Fast-forward potential and scale-invariant driving

1. Problem and conventions

We prescribe how the probability density of a particle is to change during a time T, and we ask which potential makes the Schrödinger equation produce that change. Route A splits the wave function into amplitude and phase and solves for the potential. Route B transports states with a unitary map and then removes the generator of that map by a gauge transformation. Neither route uses a result of the other.

The particle has mass m, moves in one dimension and obeys

iħ ∂ₜψ = [p²/2m + V(x,t)] ψ,   p = −iħ ∂/∂x,   (1)

with a real potential V. A prime means ∂/∂x at fixed t, and ∂ₜ means ∂/∂t at fixed x. Dots mark time derivatives of functions that depend on t alone.

The particle lives on an interval a(t) < x < b(t). Each end is either a hard wall, where ψ = 0, or lies at infinity. At an infinite end we require ψ and its derivatives to decay fast enough that boundary terms vanish and integrals may be differentiated under the integral sign.

The prescribed amplitude r(x,t) is real, smooth and normalized, so ∫ r² dx = 1 at each time. For the general result we take r > 0 inside the interval. Amplitudes with zeros are treated in the scale-invariant case and in section 5.

2. The results

General amplitude. The function ψ = r exp(iφ) solves (1) when

φ′ = −[2m/(ħr²)] ∫ₐˣ r ∂ₜr dy,   (2)

V = −ħ ∂ₜφ + (ħ²/2m)(r″/r − φ′²).   (3)

The integrand in (2) is evaluated at position y and time t. We call (3) the fast-forward potential. Equation (2) leaves a function of time free in φ. Through (3), this freedom adds a function of time to V, which exerts no force.

Scale-invariant driving. Take a reference Hamiltonian H_ref = p_q²/2m + V₀(q), with p_q = −iħ ∂/∂q, real normalized eigenfunctions uₙ(q) and energies Eₙ. Displace the trap by f(t) and stretch it by a factor γ(t) > 0. Both functions are smooth, with f(0) = 0 and γ(0) = 1. The Hamiltonian of the moving trap is

H₀(t) = p²/2m + V₀(q)/γ²,   q = (x − f)/γ.   (4)

Any hard walls sit at fixed q. Since ∂/∂x = (1/γ) ∂/∂q, the instantaneous eigenfunctions of H₀ are uₙ(q)/√γ, with energies Eₙ/γ². Add the auxiliary potential

V_aux = −m f̈ x − (m/2)(γ̈/γ)(x − f)².   (5)

Then the Schrödinger equation with Hamiltonian H₀ + V_aux has the solutions

ψₙ = [uₙ(q)/√γ] exp[i(S − Eₙτ)/ħ],   (6)

where

S = m ḟ x + (m/2)(γ̇/γ)(x − f)² − (m/2) ∫₀ᵗ ḟ² dt₁,   τ = ∫₀ᵗ dt₁/γ².   (7)

The density |ψₙ|² equals that of the instantaneous eigenstate at each time, whatever the speed of the ramp.

3. Route A: amplitude and phase

Step A1. Split the equation. For ψ = r exp(iφ), with real r and φ, the derivatives are

∂ₜψ = (∂ₜr + i r ∂ₜφ) exp(iφ),

ψ″ = (r″ − rφ′² + 2i r′φ′ + i rφ″) exp(iφ).

Insert these in (1) and cancel exp(iφ). Because V is real, it drops out of the imaginary part. The imaginary and real parts are

∂ₜr = −(ħ/2m)(2r′φ′ + rφ″),   (8)

−ħ r ∂ₜφ = −(ħ²/2m)(r″ − rφ′²) + V r.   (9)

Together they are equivalent to (1). With r prescribed, (8) is an equation for φ, and (9) is then an algebraic equation for V.

Step A2. Find the phase. Multiply (8) by 2r and use (r²φ′)′ = 2rr′φ′ + r²φ″. The result is the continuity equation

∂ₜ(r²) + (r²v)′ = 0,   v = ħφ′/m.   (10)

The current r²v equals (ħ/m) Im(ψ*ψ′), so it vanishes at the left end, where ψ does. Integrating (10) from a to x gives

r²v = −2 ∫ₐˣ r ∂ₜr dy.

Division by ħr²/m gives (2).

The current must vanish at the right end as well. Differentiate the normalization condition with respect to time. The terms from the motion of the ends contain r² at those ends and are zero. Hence the integral of r ∂ₜr over the whole interval is zero, and the condition at b is met without a further constraint.

Step A3. Find the potential. Divide (9) by r and solve for V. This gives (3) and completes the general result.

Step A4. Insert the scaling amplitude. Take r = uₙ(q)/√γ. At fixed x, the scaled coordinate changes at the rate ∂ₜq = −w/γ, where

w = ḟ + (γ̇/γ)(x − f),   w′ = γ̇/γ.

The chain rule gives ∂ₜr = −(γ̇/2γ) r − w r′. Multiplying by 2r,

2r ∂ₜr = −w′r² − 2w r r′ = −(w r²)′.

The integral in (2) is therefore −w r²/2. The factor r² cancels, leaving ħφ′ = m w. One more integration yields

ħφ = m ḟ x + (m/2)(γ̇/γ)(x − f)² + θ(t),   (11)

with θ(t) still free. This phase is smooth at the zeros of uₙ, and it satisfies (8) there too.

Step A5. Evaluate the potential term by term. The eigenvalue equation of H₀ gives

(ħ²/2m) r″/r = [V₀(q) − Eₙ]/γ².

Differentiating (11) at fixed x gives

ħ ∂ₜφ = m f̈ x + (m/2)(γ̈/γ − γ̇²/γ²)(x − f)² − m ḟ (γ̇/γ)(x − f) + θ̇.

Squaring ħφ′ = m w gives

ħ²φ′²/2m = (m/2) ḟ² + m ḟ (γ̇/γ)(x − f) + (m/2)(γ̇²/γ²)(x − f)².

In the sum of the last two expressions, the terms in ḟγ̇ cancel, and so do those in γ̇². Equation (3) becomes

V = V₀(q)/γ² − m f̈ x − (m/2)(γ̈/γ)(x − f)² − [Eₙ/γ² + (m/2) ḟ² + θ̇].   (12)

The square bracket depends on time alone. It vanishes if we choose

θ = −Eₙτ − (m/2) ∫₀ᵗ ḟ² dt₁.

Then (12) is the trap potential plus (5), and (11) reads ħφ = S − Eₙτ, which proves (6). At an isolated zero of uₙ, equation (9) holds by continuity from both sides.

4. Route B: unitary transport and a gauge transformation

Step B1. Build a unitary map and find its generator. Let x = X(q,t) be a smooth map from the initial interval onto the interval at time t, with X(q,0) = q and Jacobian J = ∂X/∂q > 0. Here q labels points of the initial interval. For any function χ(q), define the transported function η = Uχ by

η(X(q,t), t) = χ(q)/√J.   (13)

Since dx = J dq, the integrals ∫ |η|² dx and ∫ |χ|² dq are equal. The map is invertible, so U(t) is unitary.

In this route we define v(x,t) as the velocity ∂X/∂t of a point with fixed label q, expressed as a function of its position x. Exchanging the order of the derivatives gives ∂J/∂t = v′J at fixed q. Now differentiate the relation √J η(X,t) = χ(q) with respect to t at fixed q, and divide by √J:

∂ₜη + vη′ + (v′/2) η = 0.

Because (vp + pv)η = −iħ(2vη′ + v′η), this is

iħ ∂ₜη = Kη,   K = (vp + pv)/2.   (14)

The operator K generates the transport, and it is the same for each χ.

Step B2. Trade the generator for a potential. Suppose that some function η obeys

iħ ∂ₜη = [p²/2m + W(x,t) + K] η   (15)

with a real function W. The term K is linear in momentum, and we absorb it by completing the square:

p²/2m + K = (p + mv)²/2m − mv²/2.

Let G = exp(iφ), where φ is any function with ħφ′ = mv. Acting on a test function shows that G p G† = p − ħφ′, so G(p + mv)G† = p. Functions of x commute with G. The time derivative of ψ = Gη contains the extra term iħ(∂ₜG)η = −ħ(∂ₜφ)ψ. Hence ψ obeys (1) with

V = W − ħ ∂ₜφ − mv²/2,   ħφ′ = mv.   (16)

It remains to choose X and W so that the desired motion satisfies (15).

Step B3. Choose the map for a general amplitude. Define the cumulative probability

C(x,t) = ∫ₐˣ r² dy.

For r > 0 it rises strictly from 0 to 1 across the interval. By the implicit function theorem, the condition

C(X(q,t), t) = C(q,0)   (17)

then defines a smooth increasing map in the interior. Each point moves so that the probability on its left stays fixed.

Differentiating (17) with respect to q gives r(X,t)² J = r(q,0)². Comparison with (13) shows that U carries the initial amplitude into the prescribed amplitude at time t. By (14), therefore, iħ ∂ₜr = Kr.

Differentiating (17) with respect to t gives r²v + ∂ₜC = 0. The moving lower limit contributes nothing to ∂ₜC, since r vanishes there, so

v = −(2/r²) ∫ₐˣ r ∂ₜr dy.

With ħφ′ = mv, this is (2).

Step B4. Choose W. Set W = (ħ²/2m) r″/r. Then (p²/2m + W) r = 0, so r is an instantaneous eigenfunction of this Hamiltonian with eigenvalue zero. Adding that zero to iħ ∂ₜr = Kr shows that η = r satisfies (15). Substituting W and mv²/2 = ħ²φ′²/2m in (16) gives (3).

Step B5. Treat the scale-invariant trap as an operator problem. Choose the affine map X = f + γq. It has J = γ and

v = ḟ + γ̇q = ḟ + (γ̇/γ)(x − f).

From (13), U†xU = f + γq and U†pU = p_q/γ. The kinetic and potential terms of (4) thus acquire the same factor:

U† H₀(t) U = H_ref/γ².   (18)

Let χ(q,τ) be any solution of the static problem iħ ∂χ/∂τ = H_ref χ, and run its clock at the rate τ̇ = 1/γ². The function η = Uχ depends on time through U and through τ. By (14) and (18),

iħ ∂ₜη = Kη + U H_ref χ/γ² = (K + H₀) η.

This is (15) with W = V₀(q)/γ². The function S of (7) has S′ = mv, so we may take ħφ = S in (16). The potential to be added to the trap is then

V_aux = −∂ₜS − mv²/2.   (19)

Step B6. Obtain the auxiliary potential from its force. Differentiate (19) with respect to x and use S′ = mv:

−V_aux′ = m(∂ₜv + vv′).

By the chain rule, ∂ₜv + vv′ is the acceleration ∂²X/∂t² of a point with fixed label. For the affine map this acceleration is f̈ + γ̈q, so

−V_aux′ = m f̈ + m(γ̈/γ)(x − f).

The auxiliary force is the mass times the acceleration of the moving coordinate grid. Integration gives (5) up to a function of time, which we fix at the point x = f. There (7) gives ∂ₜS = m f̈ f − (m/2) ḟ², and v = ḟ. Equation (19) then gives V_aux = −m f̈ f, in agreement with (5), so the function of time is zero.

We have shown that

ψ(x,t) = exp(iS/ħ) χ(q,τ)/√γ   (20)

evolves under H₀ + V_aux for each solution χ of the static problem. The choice χ = uₙ exp(−iEₙτ/ħ) gives (6).

5. What each route assumes

Shared premises. Both routes use one spatial dimension, a constant mass, the linear equation (1), a real potential and the boundary conditions of section 1. Both take the potential as freely adjustable in sign and size. Neither assumes slow driving or an energy gap. For a ramp of fixed shape in t/T, the derivatives f̈ and γ̈ scale as 1/T², and so does V_aux.

Both routes also require the initial state to carry the phase that the solution has at t = 0. For (6) to start and end in an eigenstate of H₀, it suffices that ḟ = γ̇ = 0 at t = 0 and t = T, because S is then independent of x at those times. If also f̈ = γ̈ = 0 there, V_aux switches on and off continuously.

The form (5) rests on the prefactor 1/γ² in (4). In Route A this prefactor makes uₙ(q)/√γ an eigenfunction at each time. In Route B it allows 1/γ² to be factored out of the whole Hamiltonian in (18).

Route A. This route assumes a single prescribed amplitude and a differentiable phase, and it divides by r. For r > 0 each step is reversible, so it proves necessity as well as sufficiency. Any real potential that produces the density r² has the form (3), up to a function of time.

The division restricts amplitudes that change sign. Let r have a simple zero at x₀(t), and let N(t) be the probability to the left of it. Since r vanishes at x₀, the rate Ṅ equals twice the integral of r ∂ₜr from a to x₀. If Ṅ is not zero, equation (2) gives, to leading order near the zero,

v ≈ −Ṅ/[r′(x₀)² (x − x₀)²].

A bounded velocity field therefore requires Ṅ = 0: no probability may cross the zero. Scaling amplitudes meet this condition, because their zeros sit at fixed q.

In general (3) depends on the chosen amplitude. That one potential serves all levels of a scale-invariant trap appears in Route A at the last step, when n drops out of (12). Superpositions of the ψₙ then follow by linearity.

Route B. This route assumes a smooth invertible map with J > 0. For a general amplitude, the premise r > 0 supplies the map through (17). Such a map carries zeros into zeros and preserves the probability between them, so it obeys the same restriction Ṅ = 0. The route constructs a potential that works. The proof that this potential is unique comes from Route A.

For scale-invariant driving, Route B needs the operator identity (18) and no eigenfunctions. Equation (20) thus covers any normalizable wave packet, including one built from continuum states of H_ref.

The same argument covers several particles of equal mass if U and G act on each coordinate. A pair potential of the form Y((xᵢ − xⱼ)/γ)/γ² becomes Y(qᵢ − qⱼ)/γ² under U and commutes with G. The identity (18) survives, and applying (5) to each particle drives the interacting system. For a contact interaction Y(q) = g₀δ(q), the rule δ(x/γ) = γδ(x) shows that this form corresponds to a coupling g(t) = g₀/γ.

6. Example: ⁸⁷Rb atoms in an expanding optical box

We model the box as one-dimensional, with hard walls at x = 0 and x = L(t), and we take the atoms as non-interacting. Then f = 0, γ = L/L₀ with L₀ = L(0), and V₀ = 0 between the walls. Equations (5) to (7) become

V_aux = −(m/2)(L̈/L) x²,

ψₙ = √(2/L) sin(nπx/L) exp[i m L̇ x²/(2ħL) − iEₙτ/ħ],

with Eₙ = n²π²ħ²/(2mL₀²). For an expansion to the length L₁, choose

L = L₀ + (L₁ − L₀) σ(s),   σ = 10s³ − 15s⁴ + 6s⁵,   s = t/T.

The derivatives dσ/ds = 30s²(1 − s)² and d²σ/ds² = 60s(1 − s)(1 − 2s) vanish at both ends, as section 5 asks. In the first half L̈ > 0, and V_aux is an inverted parabola that accelerates the atoms toward the receding wall. In the second half L̈ < 0, and V_aux is a confining parabola that brings the flow to rest.

Two quantities measure how far ψ₁ departs from the instantaneous ground state. The first is the excess ΔE of ⟨H₀⟩ over E₁/γ². Since |ψ′|² = r′² + r²φ′², this excess is the mean of mv²/2. With v = L̇x/L and z = x/L,

ΔE = (m/2) L̇² ∫₀¹ 2z² sin²(πz) dz = (m/2) L̇² [1/3 − 1/(2π²)].

The second is the probability of finding an atom in the instantaneous ground state,

P = |∫₀¹ 2 sin²(πz) exp(iβz²) dz|²,   β = mLL̇/(2ħ).

Take m = 86.909 amu and the assumed model parameters L₀ = 10 μm, L₁ = 20 μm and T = 20 ms. With h = 2πħ, the ground-state energy divided by h falls from 5.74 Hz to 1.43 Hz. The ramp is shorter than the initial time scale ħ/E₁ = 27.7 ms. The model gives the following values, with V_aux evaluated at the moving wall.

t/T | L (μm) | L̈/L (s⁻²) | V_aux/h (Hz) | ΔE/h (Hz) | P
0 | 10.0 | 0 | 0 | 0 | 1
1/4 | 11.0 | 1.27 × 10⁴ | −169 | 8.56 | 0.582
1/2 | 15 | 0 | 0 | 27.1 | 0.0757
3/4 | 19.0 | −7420 | 290 | 8.56 | 0.215
1 | 20.0 | 0 | 0 | 0 | 1

At the midpoint β = 9.62, and less than half of the probability is in the instantaneous ground state, although the density has the ground-state shape. The difference lies in the phase βz². At t = T the wall is at rest and β = 0, so each atom ends in the ground state of the larger box with probability 1.

Every curve of P against t/T returns to 1 at the end of the ramp, however far it has dipped on the way. The figure shows the same expansion from 10 μm to 20 μm for four durations, including the T = 20 ms of the table. A shorter ramp gives a deeper and wider dip, because β scales as 1/T at fixed t/T.

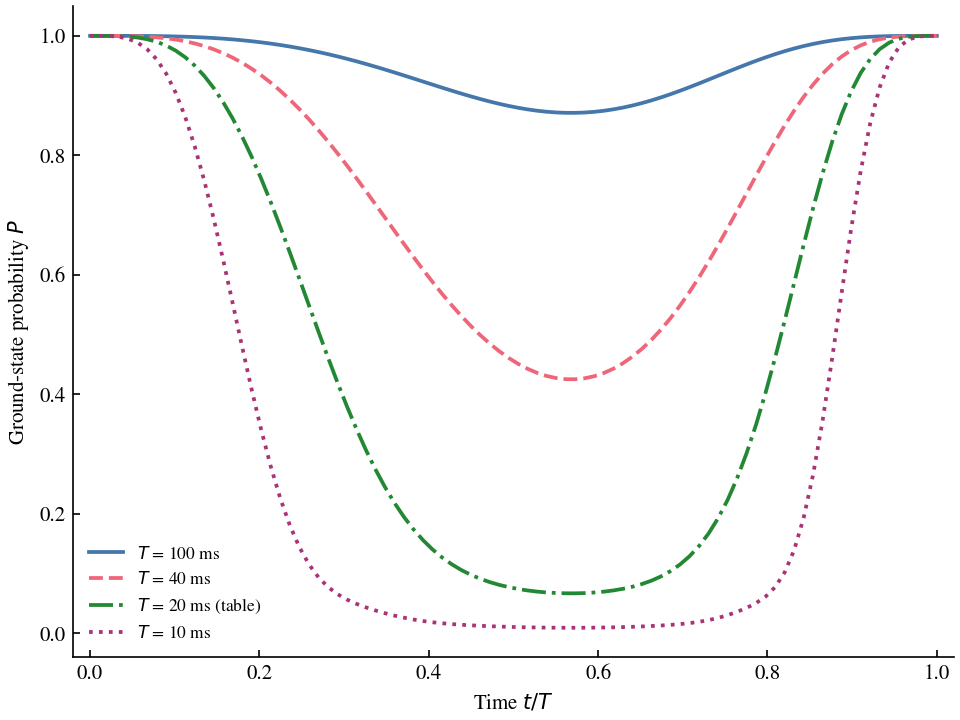

